\section*{The transimpedance limit at finite amplifier gain}

The transimpedance limit ties the feedback resistor of a shunt-feedback receiver to its bandwidth. Its derivation assumes an amplifier gain $A_0\gg1$. We drop that assumption and evaluate the correction for a receiver with a flip-chip germanium photodiode.

\subsection*{Circuit and response}

The photodiode is modelled as a current source $I$, and $C$ is the total capacitance from the input node to ground. The feedback element is a pure resistance $R_F$. The amplifier is linear, with infinite input resistance, zero output impedance and one pole: $V_{\rm out}=-A(s)V_{\rm in}$ with $A(s)=A_0/(1+s/\omega_A)$. Signals vary as $e^{st}$, and $\omega=2\pi f$. Kirchhoff's current law,
\begin{equation}
I=sCV_{\rm in}+\frac{V_{\rm in}-V_{\rm out}}{R_F},
\end{equation}
gives the transimpedance
\begin{equation}
Z(s)=-\frac{V_{\rm out}}{I}=\frac{R_T\,\omega_0^2}{s^2+s\,\omega_0/Q+\omega_0^2},
\end{equation}
where, with $\omega_p=1/(R_FC)$,
\begin{equation}\label{eq:par}
R_T=\frac{A_0R_F}{A_0+1},\qquad
\omega_0^2=(A_0+1)\,\omega_A\omega_p,\qquad
\frac{\omega_0}{Q}=\omega_A+\omega_p .
\end{equation}
At $s=j\omega$, with $x=\omega/\omega_0$,
\begin{equation}\label{eq:mag}
\left|\frac{R_T}{Z}\right|^2=1+\left(\frac{1}{Q^2}-2\right)x^2+x^4 .
\end{equation}
The Butterworth response has $Q=1/\sqrt2$. The $x^2$ term then vanishes, the half-power frequency is $\omega_{\rm 3dB}=\omega_0$, and Eq.~\eqref{eq:par} requires
\begin{equation}\label{eq:bw}
(\omega_A+\omega_p)^2=2(A_0+1)\,\omega_A\omega_p .
\end{equation}

\subsection*{Where the assumption enters}

The large-gain derivation makes two simplifications in Eqs.~\eqref{eq:par} and \eqref{eq:bw}: it replaces $A_0+1$ by $A_0$, and it drops $\omega_p$ beside $\omega_A$. The result is the transimpedance limit,
\begin{equation}\label{eq:lim}
\omega_A=\frac{2A_0}{R_FC},\qquad
R_T=R_F=\frac{A_0\,\omega_A}{C\,\omega_{\rm 3dB}^2}.
\end{equation}
We work on the branch $\omega_A\ge\omega_p$ of Eq.~\eqref{eq:bw}. There that equation gives $2(A_0+1)\,\omega_p/\omega_A=(1+\omega_p/\omega_A)^2\le4$, so $\omega_p/\omega_A\le2/(A_0+1)$, and on this branch both simplifications follow from $A_0\gg1$.

Now fix the gain--bandwidth product $\omega_G=A_0\omega_A$ and a target $\omega_B$ for $\omega_{\rm 3dB}$. Equation~\eqref{eq:lim} then determines the whole design:
\begin{equation}\label{eq:zero}
R_F=R_0\equiv\frac{\omega_G}{C\omega_B^2},\qquad
\omega_A=\sqrt2\,\omega_B,\qquad
A_0=\frac1\epsilon,\qquad
\epsilon\equiv\frac{\sqrt2\,\omega_B}{\omega_G}.
\end{equation}
The gain is therefore no free choice. The assumption amounts to $\epsilon\ll1$, and $\epsilon$ grows in proportion to the target bandwidth.

\subsection*{The first correction}

Keep all terms. With $k=\omega_A/\omega_p$, Eq.~\eqref{eq:bw} becomes $k+1/k=2A_0$, which needs $A_0\ge1$. On the branch $k\ge1$,
\begin{equation}
\omega_AR_FC=A_0+\sqrt{A_0^2-1}=2A_0\left(1-\frac{1}{4A_0^2}+\dots\right).
\end{equation}
The two simplifications cancel at first order in the Butterworth condition. They do not cancel in the resistor: setting $\omega_0=\omega_B$ in Eq.~\eqref{eq:par} gives
\begin{equation}\label{eq:res}
R_F=R_0\left(1+\frac{1}{A_0}\right),\qquad R_T=R_0 .
\end{equation}
The resistor grows by the same factor by which finite gain lowers $R_T/R_F$. The limit $\omega_G/(C\omega_B^2)$ thus survives unchanged as a statement about the low-frequency transimpedance $R_T$.

To find the design values, write $\rho=R_F/R_0$, so that $\omega_p=\epsilon\,\omega_B/(\sqrt2\,\rho)$. The damping relation $\omega_A+\omega_p=\sqrt2\,\omega_B$ gives
\begin{equation}\label{eq:pole}
\omega_A=\sqrt2\,\omega_B\left(1-\frac{\epsilon}{2\rho}\right).
\end{equation}
Inserting $1/A_0=\omega_A/\omega_G$ into Eq.~\eqref{eq:res} yields
\begin{equation}
\rho^2-(1+\epsilon)\rho+\frac{\epsilon^2}{2}=0 .
\end{equation}
For $0<\epsilon<2$ the left side is negative at $\rho=\epsilon/2$, so a positive $\omega_A$ selects the larger root:
\begin{equation}\label{eq:rho}
\rho=\frac{1+\epsilon+\sqrt{(1+\epsilon)^2-2\epsilon^2}}{2}
=1+\epsilon-\frac{\epsilon^2}{2}+\dots
\end{equation}
With the first correction, the design is
\begin{equation}\label{eq:first}
R_F\approx R_0(1+\epsilon),\qquad
\omega_A\approx\sqrt2\,\omega_B\left(1-\frac{\epsilon}{2}\right),\qquad
A_0\approx\frac1\epsilon+\frac12 .
\end{equation}

\subsection*{Size at 10 Gb/s}

The flip-chip germanium diode contributes 150~fF. We assume a further 100~fF for pad and amplifier input, a gain--bandwidth product $f_G=50$~GHz, and a target bandwidth of 0.7 times the bit rate. The numbers below belong to this model. It has $C=250$~fF, $f_B=7.0$~GHz and $\epsilon=0.198$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Large gain & First correction & Full solution\\
 & Eq.~\eqref{eq:zero} & Eq.~\eqref{eq:first} & Eqs.~\eqref{eq:pole}, \eqref{eq:rho}\\
\hline
$R_F$ ($\Omega$) & 650 & 778 & 767\\
$f_A$ (GHz) & 9.90 & 8.92 & 9.07\\
$A_0$ & 5.05 & 5.55 & 5.51\\
\hline
\end{tabular}
\end{center}

The first correction raises $R_F$ by 19.8\%, against 18.1\% for the full solution. Since $\epsilon$ does not contain $C$, the diode capacitance sets the resistance scale but leaves these percentages unchanged.

Suppose the large-gain column is built as it stands. Equation~\eqref{eq:par} then gives
\begin{equation}
R_T=\frac{R_0}{1+\epsilon},\qquad
\omega_0=\omega_B\sqrt{1+\epsilon},\qquad
\frac{1}{Q^2}=2+\frac{\epsilon^2}{2(1+\epsilon)} .
\end{equation}
Here $Q=0.704$, within one percent of the Butterworth value, but Eq.~\eqref{eq:mag} puts the bandwidth at 7.63~GHz, above the target. The transimpedance is 542~$\Omega$, which is 16.5\% short of $R_0$. The corrected design trades the surplus bandwidth for the missing transimpedance.

The plot below shows $|Z|$ against frequency for the three designs of the table, each evaluated with the exact response at $C=250$~fF and $f_G=50$~GHz. The full solution starts at $R_0$ and falls to $R_0/\sqrt2$ exactly at the target $f_B=7.0$~GHz, while the large-gain design lies below it throughout the passband. The first correction removes almost all of this gap and overshoots $R_0$ by only 1.5\% at low frequency.

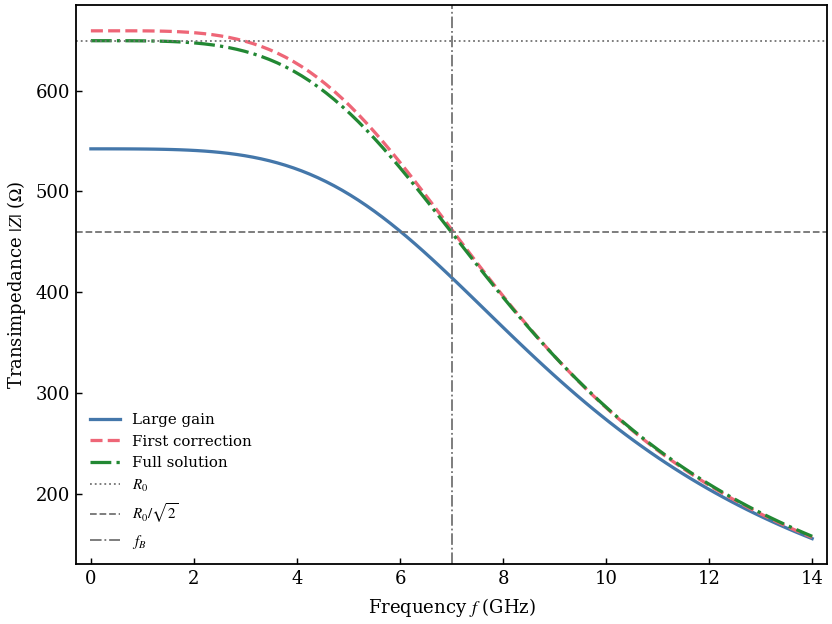

The larger resistor also lowers its own thermal noise. Its Johnson--Nyquist current flows between the input node and the zero-impedance output, so it adds directly to $I$, with one-sided amplitude density $\sqrt{4k_BT/R_F}$. At $T=300$~K, going from the large-gain design to the full solution reduces this density from 5.05 to 4.65~pA$/\sqrt{\rm Hz}$, a drop of 8.0\%.